I want the steady coverage of a polyether suppressor on a copper electrode when the polyether needs adsorbed chloride to hold it. Four premises fix the range of validity.

(P1) The surface has a fixed number of identical, independent sites. A site is a patch that can take one chloride ion and, on top of it, one polyether chain.

(P2) Binding is sequential. A chain attaches to a chloride-occupied site and to no other, and a chloride ion under a chain cannot leave until the chain has left.

(P3) The solution is ideal and dilute. The molar concentrations of free chloride and of free chains next to the surface, c_Cl and c_P, are held constant.

(P4) Temperature and electrode potential are fixed. Each step follows mass action, with positive rate constants that depend on neither coverage nor concentration. The growing copper neither buries nor displaces the adsorbates.

I write θ₀ for the fraction of empty sites, θ₁ for the fraction with uncovered chloride, and θ_P for the fraction with chloride and polyether. They add up to 1. The total chloride coverage is θ_Cl = θ₁ + θ_P.

Problem 1. The isotherm

Chloride adsorbs and desorbs with rate constants k₁ and k₋₁, and polyether with k₂ and k₋₂. Find the three steady coverages.

Solution. By (P2) the states form a chain: empty ⇌ chloride ⇌ chloride with polyether. The net forward rates per site of the two steps are

J₁ = k₁c_Cl θ₀ − k₋₁θ₁,
J₂ = k₂c_P θ₁ − k₋₂θ_P,

and the coverages change as

dθ₀/dt = −J₁,  dθ₁/dt = J₁ − J₂,  dθ_P/dt = J₂.

In a steady state the first equation gives J₁ = 0 and the last gives J₂ = 0, so each step is at equilibrium by itself. I define the binding constants K₁ = k₁/k₋₁ and K₂ = k₂/k₋₂, both inverse concentrations, and the dimensionless variables

x = K₁c_Cl,  y = K₂c_P.

The two balances become θ₁ = xθ₀ and θ_P = yθ₁ = xyθ₀. The three fractions add up to 1, so with Q = 1 + x + xy I get θ₀ = 1/Q, θ₁ = x/Q and

θ_P = xy/(1 + x + xy).  (1)

The terms of Q are the relative weights of the three states. There is no term in y alone, because (P2) excludes a chain on an empty site. Hence θ_P vanishes at zero chloride, whatever the polyether concentration.

Problem 2. The chloride concentration for half of the maximum coverage

At fixed polyether concentration, find the maximum of θ_P and the chloride concentration c_½ that gives half of it. Then find the chloride needed for a prescribed coverage.

Solution. Differentiating (1) at fixed y, I find

∂θ_P/∂x = [yQ − xy(1 + y)]/Q² = y/Q²,

which is positive. The coverage rises monotonically with chloride, and its maximum is the limit approached as x → ∞:

θ_max = y/(1 + y).  (2)

This is less than 1 at any finite y: once all sites carry chloride, the second equilibrium still leaves a fraction 1/(1 + y) of them uncovered.

With u = x(1 + y) I have Q = 1 + u, and the coverages factor as

θ_P = θ_max · u/(1 + u),  θ_Cl = u/(1 + u).  (3)

Both are Langmuir isotherms in chloride, with the effective binding constant K₁(1 + y). The polyether coverage is half of θ_max at u = 1, so

c_½ = 1/[K₁(1 + y)].  (4)

At this concentration half of the sites carry chloride. Without polyether that would take a concentration 1/K₁, so the polyether lowers the requirement by the factor 1 + y. I can trace the factor to the rates. The share of adsorbed chloride that is uncovered, and therefore free to leave, is θ₁/θ_Cl = 1/(1 + y). The mean desorption rate constant of chloride falls to k₋₁/(1 + y), while its adsorption rate constant stays k₁.

By (3), θ_P goes from 1/10 to 9/10 of θ_max as u goes from 1/9 to 9, a factor of 81 in chloride for any y. On a logarithmic chloride axis the polyether therefore shifts the curve θ_P/θ_max without changing its shape.

For a prescribed coverage θ, I solve the linear equation θ(1 + x + xy) = xy for x:

x = θ/[y(1 − θ) − θ].  (5)

A positive solution requires y > θ/(1 − θ), which is the condition θ < θ_max. Covering half of all sites with polyether takes x = 1/(y − 1) and requires y > 1. This exceeds the value x = 1/(1 + y) that gives half of the maximum.

Problem 3. The polyether axis and the synergy

At fixed chloride concentration, find the polyether concentration p_½ for half of the limiting coverage. Then compare the effect of each additive on the coverage of the other.

Solution. I divide the numerator and denominator of (1) by 1 + x:

θ_P = z/(1 + z),  z = xy/(1 + x).  (6)

This is a Langmuir isotherm in polyether. Its effective binding constant is K₂ times x/(1 + x), the chloride coverage that the surface would have without polyether. For any x > 0 the coverage tends to 1 as y → ∞, and it equals 1/2 at z = 1. Thus

p_½ = (1 + 1/x)/K₂.  (7)

It tends to 1/K₂ at high chloride and diverges as the chloride is removed.

For the mutual effect I use ∂θ_P/∂x = y/Q² from Problem 2, and θ_Cl = 1 − 1/Q, which gives ∂θ_Cl/∂y = x/Q². Multiplying the first by x and the second by y,

∂θ_P/∂(ln x) = ∂θ_Cl/∂(ln y) = xy/Q² = θ₀θ_P.  (8)

Each derivative is taken with the other variable fixed. Equation (8) is what I mean by synergy: a small relative increase of chloride raises the polyether coverage by as much as the same relative increase of polyether raises the chloride coverage. The effect is proportional to θ₀, so it dies away as the empty sites run out.

Problem 4. The constants from two half-coverage points

Suppose c_½ is known at two different polyether concentrations, c_A and c_B. Find K₁ and K₂.

Solution. I invert (4) and call the reciprocal s:

s = 1/c_½ = K₁ + K₁K₂c_P.

This is a straight line in c_P, with intercept K₁ and slope K₁K₂. Through the points (c_A, s_A) and (c_B, s_B) the slope is (s_B − s_A)/(c_B − c_A). The intercept and the ratio of slope to intercept are

K₁ = (c_B s_A − c_A s_B)/(c_B − c_A),
K₂ = (s_B − s_A)/(c_B s_A − c_A s_B).  (9)

A constant factor in the coverage does not move c_½, so any signal proportional to θ_P is enough to supply these points.

Problem 5. From coverage to plating current

I add two premises. First, at the fixed potential, empty sites and sites with uncovered chloride deposit copper at the same current density j₀, while polyether-covered sites deposit it at rj₀, with 0 < r < 1. Second, the bottom of a trench has the same j₀, potential and chloride concentration as its mouth, but a polyether concentration smaller by a fixed factor f, with 0 < f < 1. Find the ratio G of the bottom current density to the mouth current density, and the chloride concentration that maximizes it.

Solution. I average over the sites and use (6):

j/j₀ = 1 − (1 − r)θ_P = (1 + rz)/(1 + z).  (10)

The current reduction j₀ − j is proportional to θ_P, so it too reaches half of its maximum at c_½ and can serve as the signal in Problem 4.

From here on y and z refer to the mouth. Since z is proportional to y, the bottom has fz in place of z, and

G = (1 + rfz)(1 + z)/[(1 + fz)(1 + rz)].

The numerator exceeds the denominator by (1 − r)(1 − f)z. Dividing this difference and the denominator by z gives

G = 1 + (1 − r)(1 − f)/(1/z + r + f + rfz).  (11)

So G > 1 for any z > 0: the bottom plates faster than the mouth. The ratio is largest where 1/z + rfz is smallest. Setting the derivative −1/z² + rf to zero, with the second derivative 2/z³ positive, I find

z* = 1/√(rf),  G_max = [(1 + √(rf))/(√r + √f)]².  (12)

By (6), z rises from 0 toward y as chloride is added. If y > z*, the optimum is reached at

c* = z*/[K₁(y − z*)].  (13)

If y ≤ z*, then z stays below z* and G rises monotonically with chloride.

Problem 6. Polypropylene glycol on copper

I apply the isotherm to a model of a polypropylene glycol (PPG) suppressor on copper that obeys all the premises above. The bath holds 100 g/m³ of PPG with a chain mass of 1000 amu, and 50 g/m³ of chloride with an ion mass of 35.45 amu. I take these as the free concentrations at the trench mouth. In these units 1 g/m³ is 1 mg/L and 1 mol/m³ is 1 mmol/L.

I assume the half-coverage points c_½ = 0.1 mol/m³ at c_A = 0.02 mol/m³ and c_½ = 0.05 mol/m³ at c_B = 0.045 mol/m³. I also assume r = 0.05 and f = 0.25. All the numbers that follow rest on these assumed values and belong to the model.

Find (a) the binding constants, (b) the maximum PPG coverage and c_½ for this bath, (c) the state of the surface at the mouth, and (d) the chloride level that most favors the trench bottom.

Solution. (a) Equation (9) gives K₁ = 2 m³/mol and K₂ = 200 m³/mol.

(b) Dividing the mass concentration of PPG by its molar mass, I get c_P = 0.100 mol/m³ and y = 20.0. By (2) the maximum coverage is θ_max = 0.952. By (4) half of it is reached at

c_½ = 0.0238 mol/m³, or 0.844 g/m³ of chloride.

Without PPG, filling half of the sites with chloride would take 17.7 g/m³, which is 21.0 times as much. Covering half of all sites with PPG takes 0.933 g/m³, by (5).

(c) The bath has c_Cl = 1.41 mol/m³, so x = 2.82. The coverages from Problem 1 are

θ₀ = 0.0166,  θ₁ = 0.0468,  θ_P = 0.937.

The total chloride coverage is 0.983, against 0.738 at the same chloride concentration without PPG. The chloride level is 59.2 times c_½, and the PPG coverage is the fraction 0.983 of its maximum. By (7), the PPG would have to fall to 6.77 g/m³ to bring θ_P down to 1/2.

(d) Keeping the PPG fixed and varying the chloride, I evaluate (6) and (10) at the mouth, and (11) for the trench:

At 1 g/m³ of chloride: θ_P = 0.516, j/j₀ = 0.509, G = 1.57.
At 5 g/m³ of chloride: θ_P = 0.815, j/j₀ = 0.226, G = 2.22.
At 50 g/m³ of chloride: θ_P = 0.937, j/j₀ = 0.110, G = 2.29.
At 500 g/m³ of chloride: θ_P = 0.951, j/j₀ = 0.0968, G = 2.20.

The coverage rises through the whole list, but G falls between the last two entries. Equation (12) gives z* = 8.94, which is below y, so an optimum exists. By (13) it lies at 14.3 g/m³ of chloride, or 17.0 times c_½. There the mouth has θ_P = 0.899, and the trench bottom plates G_max = 2.36 times as fast as the mouth.

To show the optimum of part (d), I plot G from (11) against the chloride concentration at three PPG levels, with r = 0.05, f = 0.25 and the binding constants of part (a) held fixed. The bath with 100 g/m³ of PPG peaks at c* = 14.3 g/m³, and three times as much PPG gives the same G_max = 2.36 at less chloride, followed by a deeper fall. With only 20 g/m³ of PPG, y = 4.0 is below z*, so G rises monotonically and levels off short of G_max.

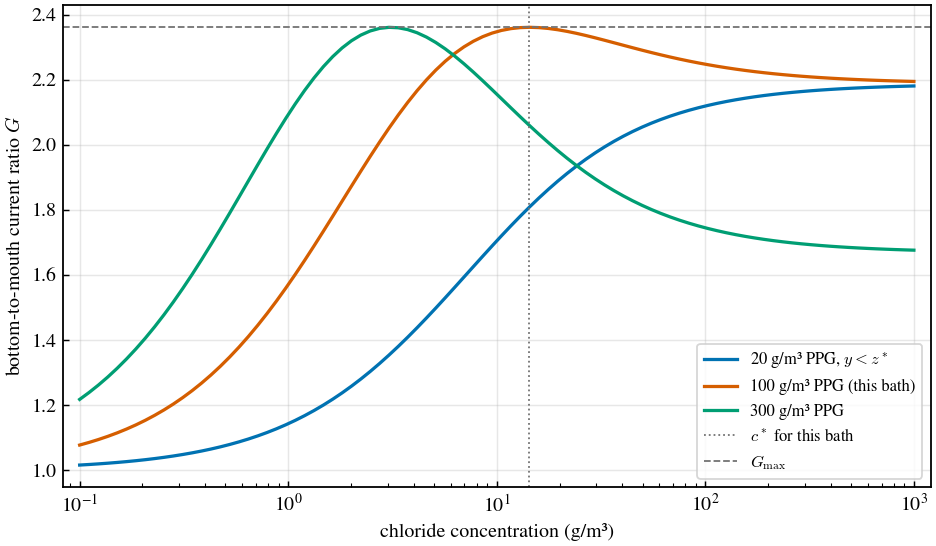

